# Hot bands and sequence bands in harmonic models

## 1. Premises and conventions

I derive the positions and strengths of the lines in one-photon absorption from an electronic state $g$ to an electronic state $e$ of a vibrationally warm molecule. I use four premises.

1. The states are Born–Oppenheimer products, and the electronic transition dipole does not depend on the nuclear coordinates (the Condon approximation). For weak light, the golden rule then makes the strength of a line proportional to the initial population times the squared vibrational overlap.
2. Both potential surfaces are harmonic and have the same normal-mode directions. Each mode is of one of two kinds: *displaced*, with the same frequency in both states, or *undisplaced*, with frequency $\omega_g$ in the lower state and $\omega_e$ in the upper.
3. Before absorption the molecule is in $g$, and its vibrational levels have a Boltzmann distribution at one temperature $T$.
4. Rotation, translation and lifetime broadening are left out, so each line is a delta function.

All coordinates are mass-weighted. I measure the photon energy as $E_{00}+E$, where $E_{00}$ is the gap between the two vibrationless levels and so includes both zero-point energies. With vibrational energies $\varepsilon_i$ and $\varepsilon_f$ counted from the vibrationless level of their own electronic state, the line shape is

$$
A(E)=\sum_{i,f}\rho_i\,|\langle f|i\rangle|^2\,\delta(E-\varepsilon_f+\varepsilon_i). \tag{1}
$$

Here $\rho_i$ is the population of the initial level. The absorption cross-section is proportional to $(E_{00}+E)A(E)$, and by the strength of a line I mean its weight in $A$. The final states are complete and the populations sum to one, so $A$ has unit area.

I call a transition a *hot band* if it starts from a vibrationally excited level. A *sequence* is a set of transitions with the same change of vibrational quantum number and different starting levels.

By premises 2 and 3, populations and overlaps are products over the modes, while energies are sums. Equation (1) is therefore the convolution of the line shapes of the separate modes, and I can treat one mode at a time. For one oscillator of lower-state frequency $\omega$, the geometric series gives the populations and the mean occupation:

$$
x=e^{-\hbar\omega/k_BT},\qquad \rho_m=(1-x)x^m,\qquad \bar n=\sum_m m\rho_m=\frac{x}{1-x}. \tag{2}
$$

Inverting the last relation gives $x=\bar n/(\bar n+1)$.

## 2. Overlaps of a displaced mode

Let the lower potential be $\omega^2Q^2/2$ and the upper one $\omega^2(Q-Q_0)^2/2$, apart from the electronic energy. I introduce ladder operators of the lower state, with $[a,a^\dagger]=1$, through

$$
Q=\sqrt{\frac{\hbar}{2\omega}}\,(a+a^\dagger),\qquad \frac{\partial}{\partial Q}=\sqrt{\frac{\omega}{2\hbar}}\,(a-a^\dagger).
$$

The upper eigenfunctions are the lower ones translated by $Q_0$. The translation operator $\exp(-Q_0\,\partial/\partial Q)$ equals $D(\lambda)$, where

$$
D(\gamma)=e^{\gamma a^\dagger-\gamma^*a},\qquad \lambda=Q_0\sqrt{\frac{\omega}{2\hbar}},\qquad S=\lambda^2=\frac{\omega Q_0^2}{2\hbar}.
$$

This defines the Huang–Rhys factor $S$. Since $D(\gamma)^\dagger=D(-\gamma)$, the overlap of upper level $n$ with lower level $m$ is $\langle n|D(-\lambda)|m\rangle$, with both number states belonging to the lower oscillator.

I evaluate this element for complex $\gamma$, because the thermal sum needs that case. The commutator of $a$ and $a^\dagger$ is a number, so the Baker–Campbell–Hausdorff formula gives

$$
D(\gamma)=e^{-|\gamma|^2/2}\,e^{\gamma a^\dagger}e^{-\gamma^*a}.
$$

The right-hand exponential removes $j$ quanta from $|m\rangle$:

$$
e^{-\gamma^*a}|m\rangle=\sum_{j=0}^{m}\frac{(-\gamma^*)^j}{j!}\sqrt{\frac{m!}{(m-j)!}}\;|m-j\rangle .
$$

For $n\ge m$, the left-hand exponential must then add $n-m+j$ quanta:

$$
\langle n|e^{\gamma a^\dagger}|m-j\rangle=\frac{\gamma^{\,n-m+j}}{(n-m+j)!}\sqrt{\frac{n!}{(m-j)!}} .
$$

Multiplying and summing over $j$, I obtain

$$
\langle n|D(\gamma)|m\rangle=e^{-|\gamma|^2/2}\,\gamma^{\,n-m}\sqrt{n!\,m!}\,\sum_{j=0}^{m}\frac{(-|\gamma|^2)^j}{j!\,(m-j)!\,(n-m+j)!}.
$$

The associated Laguerre polynomial is defined by

$$
L_m^{(p)}(y)=\sum_{j=0}^{m}\frac{(m+p)!\,(-y)^j}{j!\,(m-j)!\,(p+j)!},
$$

so the sum in the matrix element is $L_m^{(n-m)}(|\gamma|^2)/n!$. Hence

$$
\langle n|D(\gamma)|m\rangle=e^{-|\gamma|^2/2}\,\gamma^{\,n-m}\sqrt{\frac{m!}{n!}}\;L_m^{(n-m)}(|\gamma|^2). \tag{3}
$$

Setting $\gamma=-\lambda$ and squaring gives the Franck–Condon factor

$$
\boxed{F_{nm}=e^{-S}S^{\,n-m}\,\frac{m!}{n!}\left[L_m^{(n-m)}(S)\right]^2,\qquad n\ge m.} \tag{4}
$$

Taking the adjoint exchanges $n$ and $m$ and reverses the sign of $\lambda$. Equation (4) does not depend on that sign, so the case $n<m$ follows from $F_{nm}=F_{mn}$.

## 3. Thermal sum for a displaced mode

The two ladders have equal spacing, so all transitions with the same net change $p=n-m$ fall at $E=p\hbar\omega$. Their combined strength is

$$
W_p=\sum_{m\ge\max(0,-p)}\rho_m F_{m+p,\,m}.
$$

To do this sum for all $p$ at once, I form $G(\theta)=\sum_pW_pe^{ip\theta}$ with real $\theta$. I write $F_{nm}=\langle m|D(\lambda)|n\rangle\langle n|D(-\lambda)|m\rangle$ and let the number operator $N=a^\dagger a$ supply the factor $e^{i(n-m)\theta}$. Completeness removes the sum over $n$:

$$
G(\theta)=\sum_m\rho_m\,\langle m|e^{-i\theta N}D(\lambda)\,e^{i\theta N}D(-\lambda)|m\rangle .
$$

Because $a^\dagger$ raises $N$ by one, $e^{-i\theta N}a^\dagger e^{i\theta N}=e^{-i\theta}a^\dagger$, and the first three operators combine into $D(\lambda e^{-i\theta})$. The Baker–Campbell–Hausdorff formula also gives the product rule

$$
D(\alpha)D(\beta)=e^{(\alpha\beta^*-\alpha^*\beta)/2}D(\alpha+\beta).
$$

With $\alpha=\lambda e^{-i\theta}$ and $\beta=-\lambda$, the prefactor is $e^{iS\sin\theta}$. The remaining displacement has squared modulus $y=|\alpha+\beta|^2=2S(1-\cos\theta)$. Its diagonal elements follow from (3) with $n=m$, so

$$
G(\theta)=e^{iS\sin\theta}\,e^{-y/2}\,(1-x)\sum_m x^mL_m^{(0)}(y).
$$

For $0\le x<1$, the Laguerre generating function states that

$$
(1-x)\sum_m x^mL_m^{(0)}(y)=e^{-xy/(1-x)}=e^{-\bar ny}.
$$

The exponent of $G$ is thus $iS\sin\theta-S(2\bar n+1)(1-\cos\theta)$. In terms of $e^{\pm i\theta}$ this reads

$$
G(\theta)=\exp\left[-S(2\bar n+1)+S(\bar n+1)e^{i\theta}+S\bar n\,e^{-i\theta}\right]. \tag{5}
$$

I extract the coefficient of $e^{ip\theta}$ with the generating function of the modified Bessel functions,

$$
e^{\xi(t+1/t)/2}=\sum_{p=-\infty}^{\infty}I_p(\xi)\,t^p,\qquad I_{-p}=I_p .
$$

Matching it to (5) requires $\xi t/2=S(\bar n+1)e^{i\theta}$ and $\xi/(2t)=S\bar ne^{-i\theta}$. For $T>0$, the product and the quotient of these conditions give $\xi=2S\sqrt{\bar n(\bar n+1)}$ and $t=e^{i\theta}\sqrt{(\bar n+1)/\bar n}$. Therefore, for every integer $p$,

$$
\boxed{W_p=e^{-S(2\bar n+1)}\left(\frac{\bar n+1}{\bar n}\right)^{p/2}I_p\!\left(2S\sqrt{\bar n(\bar n+1)}\right).} \tag{6}
$$

I draw three consequences.

**Cold limit.** As $\bar n\to0$, equation (5) becomes $\exp[S(e^{i\theta}-1)]$. Its expansion gives the Poisson progression $W_p=e^{-S}S^p/p!$ for $p\ge0$, and zero for $p<0$. At finite temperature, a line with $p<0$ needs $m\ge|p|$ and so consists entirely of hot bands.

**Hot-band ratio.** Since $I_{-p}=I_p$, the Bessel functions cancel in the ratio of opposite lines:

$$
\frac{W_{-p}}{W_p}=\left(\frac{\bar n}{\bar n+1}\right)^p=e^{-p\hbar\omega/k_BT}. \tag{7}
$$

This ratio determines the temperature without knowledge of $S$.

**Moments.** Equation (5) gives $G(0)=1$, which confirms the normalisation. The first two derivatives of $\ln G$ with respect to $i\theta$ at zero are the mean and variance of $p$, namely $S(\bar n+1)-S\bar n$ and $S(\bar n+1)+S\bar n$. In energy,

$$
\langle E\rangle=S\hbar\omega,\qquad \sigma^2=S(2\bar n+1)(\hbar\omega)^2. \tag{8}
$$

Heating a displaced mode widens its spectrum and leaves its centroid fixed.

## 4. Sequence of an undisplaced mode

I now take $d$ coordinates that share the lower frequency $\omega_g$ and the upper frequency $\omega_e$, with no displacement. I write $\Delta\omega=\omega_e-\omega_g$, and I use $x_g$ and $\bar n_g$ for the quantities (2) at frequency $\omega_g$.

A transition from $v$ quanta in total to $u$ quanta in total lies at $E=\hbar(u\omega_e-v\omega_g)$. The $v$–$v$ bands therefore lie at

$$
\boxed{E_v=v\hbar(\omega_e-\omega_g).} \tag{9}
$$

They are evenly spaced, and they run to lower energy when the mode softens on excitation.

The number of ways to share $v$ quanta among $d$ coordinates equals the number of arrangements of $v$ marks and $d-1$ dividers in a row, which is $\binom{v+d-1}{v}$. By (2), each such state has population $(1-x_g)^dx_g^v$. The population behind the $v$–$v$ band is then

$$
\boxed{w_v=(1-x_g)^d\binom{v+d-1}{v}e^{-v\hbar\omega_g/k_BT}.} \tag{10}
$$

The negative binomial series, valid for $|x_gz|<1$, sums these weights:

$$
\sum_vw_vz^v=\left(\frac{1-x_g}{1-x_gz}\right)^d=\left[1-\bar n_g(z-1)\right]^{-d}.
$$

At $z=1$ this equals one. Its first two derivatives there give $\langle v\rangle=d\bar n_g$ and $\langle v(v-1)\rangle=d(d+1)\bar n_g^2$, so the variance of $v$ is $d\bar n_g(\bar n_g+1)$. The population-weighted mean shift and spread of the sequence are

$$
\boxed{\bar E_{\rm seq}=d\,\bar n_g\,\hbar(\omega_e-\omega_g),}\qquad \sigma_{\rm seq}=\hbar|\Delta\omega|\sqrt{d\,\bar n_g(\bar n_g+1)}. \tag{11}
$$

Successive weights have the ratio $w_{v+1}/w_v=x_g(v+d)/(v+1)$. In particular, $w_1$ exceeds $w_0$ when $dx_g>1$, which requires $d\ge2$.

## 5. From populations to band strengths

By (1), the strength of a $v$–$v$ band is its population times an overlap factor, which I now compute. For one coordinate, the Hermite generating function gives, for the normalised eigenfunctions $\psi_v$ at frequency $\omega$,

$$
\sum_v\psi_v(Q)\frac{t^v}{\sqrt{v!}}=\left(\frac{\omega}{\pi\hbar}\right)^{1/4}\exp\left(-\frac{\omega Q^2}{2\hbar}+\sqrt{\frac{2\omega}{\hbar}}\,Qt-\frac{t^2}{2}\right).
$$

I multiply the upper-state series, in a variable $s$, by the lower-state series, in $t$, and integrate over $Q$. Completing the square in the Gaussian integral gives

$$
\sum_{u,v}\langle u_e|v_g\rangle\frac{s^ut^v}{\sqrt{u!\,v!}}=\sqrt\kappa\,\exp\left[\kappa st+\frac{\eta}{2}(s^2-t^2)\right], \tag{12}
$$

where

$$
\kappa=\frac{2\sqrt{\omega_e\omega_g}}{\omega_e+\omega_g},\qquad \eta=\frac{\omega_e-\omega_g}{\omega_e+\omega_g},\qquad \kappa^2+\eta^2=1 .
$$

Every term on the right of (12) has even total degree, so odd changes of quantum number have zero strength. To form $s^vt^v$, I take $k$ factors of $s^2$, $k$ factors of $t^2$ and $v-2k$ factors of $st$:

$$
\langle v_e|v_g\rangle=\sqrt\kappa\sum_{k=0}^{\lfloor v/2\rfloor}\frac{v!\,\kappa^{\,v-2k}}{(v-2k)!\,(k!)^2}\left(-\frac{\eta^2}{4}\right)^k=\sqrt\kappa\,P_v(\kappa).
$$

The last equality uses $-\eta^2=\kappa^2-1$, which turns the sum into the series for the Legendre polynomial $P_v$.

At fixed $v$ and small $\eta$, the squared $k=0$ term is $\kappa^{2v+1}=1-(v+\tfrac12)\eta^2+O(\eta^4)$. Its cross term with $k=1$ adds $-v(v-1)\eta^2/2$, so

$$
|\langle v_e|v_g\rangle|^2=1-\tfrac12(v^2+v+1)\,\eta^2+O(\eta^4).
$$

Let $K$ be the total strength of the transitions in which each of the $d$ coordinates keeps its quantum number. The coordinates are independent, and the moments of Section 4 with $d=1$ give $\langle v^2+v+1\rangle=2\bar n_g^2+2\bar n_g+1$. At fixed temperature,

$$
K=\left[(1-x_g)\sum_vx_g^v\,\kappa P_v(\kappa)^2\right]^d=1-\frac d2\left(2\bar n_g^2+2\bar n_g+1\right)\eta^2+O(\eta^4). \tag{13}
$$

Call the strength of the $v$–$v$ band $B_v$. Completeness gives $B_v\le w_v$. The $v$–$v$ bands include all the transitions counted in $K$, so $\sum_vB_v\ge K$. Together these give

$$
0\le w_v-B_v\le 1-K. \tag{14}
$$

The weights (10) are thus the band strengths to within an absolute error $1-K$, which is of second order in the frequency change.

I can also find the centroid with every change of quantum number included. Let $H_g$ and $H_e$ be the vibrational Hamiltonians, each counted from its potential minimum. By completeness, the mean change of vibrational energy on leaving state $i$ is $\langle i|H_e-H_g|i\rangle$, where

$$
H_e-H_g=\tfrac12(\omega_e^2-\omega_g^2)\sum_{j=1}^dQ_j^2 .
$$

The thermal average of each $Q_j^2$ is $(\hbar/\omega_g)(\bar n_g+\tfrac12)$. I subtract the zero-point change $d\hbar\Delta\omega/2$, which is already in $E_{00}$, and use $\omega_e^2-\omega_g^2=2\omega_g\Delta\omega+\Delta\omega^2$:

$$
\langle E\rangle=d\,\bar n_g\hbar\Delta\omega+d\left(\bar n_g+\tfrac12\right)\frac{\hbar\,\Delta\omega^2}{2\omega_g}. \tag{15}
$$

The mean shift in (11) is therefore the centroid of this mode's whole spectrum to first order in $\Delta\omega$.

## 6. Both kinds of mode together

For one displaced mode and one $d$-fold undisplaced mode, the convolution of Section 1 places lines at

$$
E_{p,v}=p\hbar\omega+v\hbar\Delta\omega,\qquad\text{with strength } W_pB_v. \tag{16}
$$

Each member of the progression carries the same sequence. The factor $B_v$ cancels between lines of equal $v$, so the ratio (7) survives. Means add under convolution, so the overall centroid is the sum of those in (8) and (15). The line $p=v=0$ has strength $W_0w_0\kappa^d$, because each undisplaced coordinate contributes the squared overlap $\kappa$.

These results hold under premises 1–4. By (14), replacing $B_v$ by $w_v$ makes a small relative error if $1-K\ll w_v$.

## 7. Numerical illustration: warm vapour against a jet

In place of naphthalene I take a model molecule with three vibrational coordinates. All of its parameters are assumed, and the results belong to the model and not to naphthalene. I quote energies as wavenumbers.

- One displaced mode has an assumed wavenumber of 500 cm⁻¹ and an assumed $S$ of 0.8.
- An assumed number $d$ = 2 of undisplaced coordinates share assumed wavenumbers of 180 cm⁻¹ in $g$ and 170 cm⁻¹ in $e$.
- The assumed vibrational temperature is 400 K in the vapour and 40 K in the jet, with premise 3 applied to both.

For the displaced mode, $\bar n$ is 0.198 in the vapour and 1.55 × 10⁻⁸ in the jet. Equation (6) gives the progression:

| $p$ | Position (cm⁻¹) | $W_p$, vapour | $W_p$, jet |
|---|---|---|---|
| −2 | -1000 | 0.00433 | 3.44 × 10⁻¹⁷ |
| −1 | -500 | 0.0560 | 5.56 × 10⁻⁹ |
| 0 | 0 | 0.379 | 0.449 |
| 1 | 500 | 0.338 | 0.359 |
| 2 | 1000 | 0.158 | 0.144 |
| 3 | 1500 | 0.0499 | 0.0383 |

The jet entries with $p\ge0$ reproduce the Poisson progression. The ratio $W_{-1}/W_1$ rises from 1.55 × 10⁻⁸ in the jet to 0.166 in the vapour. By (8), the standard deviation grows from 447 to 529 cm⁻¹ about a fixed centroid of 400 cm⁻¹.

For the undisplaced pair, $\bar n_g$ is 1.10 in the vapour and 0.00154 in the jet. Equations (9) and (10) give the sequence:

| $v$ | Offset (cm⁻¹) | $w_v$, vapour | $w_v$, jet |
|---|---|---|---|
| 0 | 0 | 0.227 | 0.997 |
| 1 | -10 | 0.238 | 0.00308 |
| 2 | -20 | 0.187 | 7.11 × 10⁻⁶ |
| 3 | -30 | 0.130 | 1.46 × 10⁻⁸ |
| 4 | -40 | 0.0852 | 2.82 × 10⁻¹¹ |

In the vapour, the sum in (13) gives $1-K$ = 0.00456, and its second-order form gives 0.00458. The difference $w_1-w_0$ = 0.0106 exceeds this bound, so by (14) the 1–1 band is stronger than the 0–0 band with the overlaps included.

The plot below shows the weights (10) for $v=0$ to 4 against temperature, with $d$ = 2 and the lower-state wavenumber fixed at 180 cm⁻¹. In the jet nearly all the population lies behind the 0–0 band, and warming spreads it along the sequence. The weight $w_1$ overtakes $w_0$ where $dx_g=1$, at 374 K, a little below the vapour temperature of 400 K.

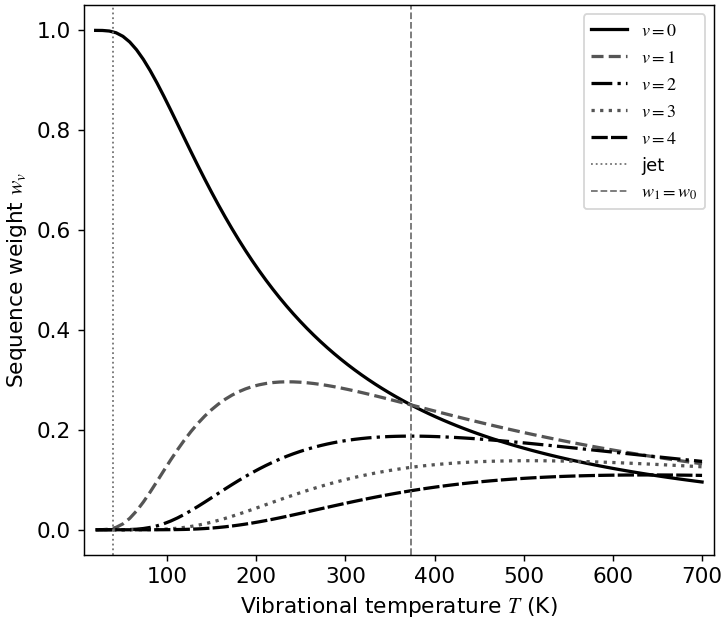

The vapour sequence has a mean shift of −22.0 cm⁻¹ and a spread of 21.5 cm⁻¹, and the second term of (15) adds 0.888 cm⁻¹ to the centroid. In the jet, the two terms of (15) are −0.0309 and 0.279 cm⁻¹. The centroid of the whole spectrum therefore moves from 400.2 cm⁻¹ above $E_{00}$ in the jet to 378.9 cm⁻¹ in the vapour, and the undisplaced pair accounts for all of this motion.

The line $p=v=0$ falls in strength from 0.448 in the jet to 0.0860 in the vapour. This drop is the product of a factor of 1.19 from the displaced mode and a larger factor of 4.39 from the sequence.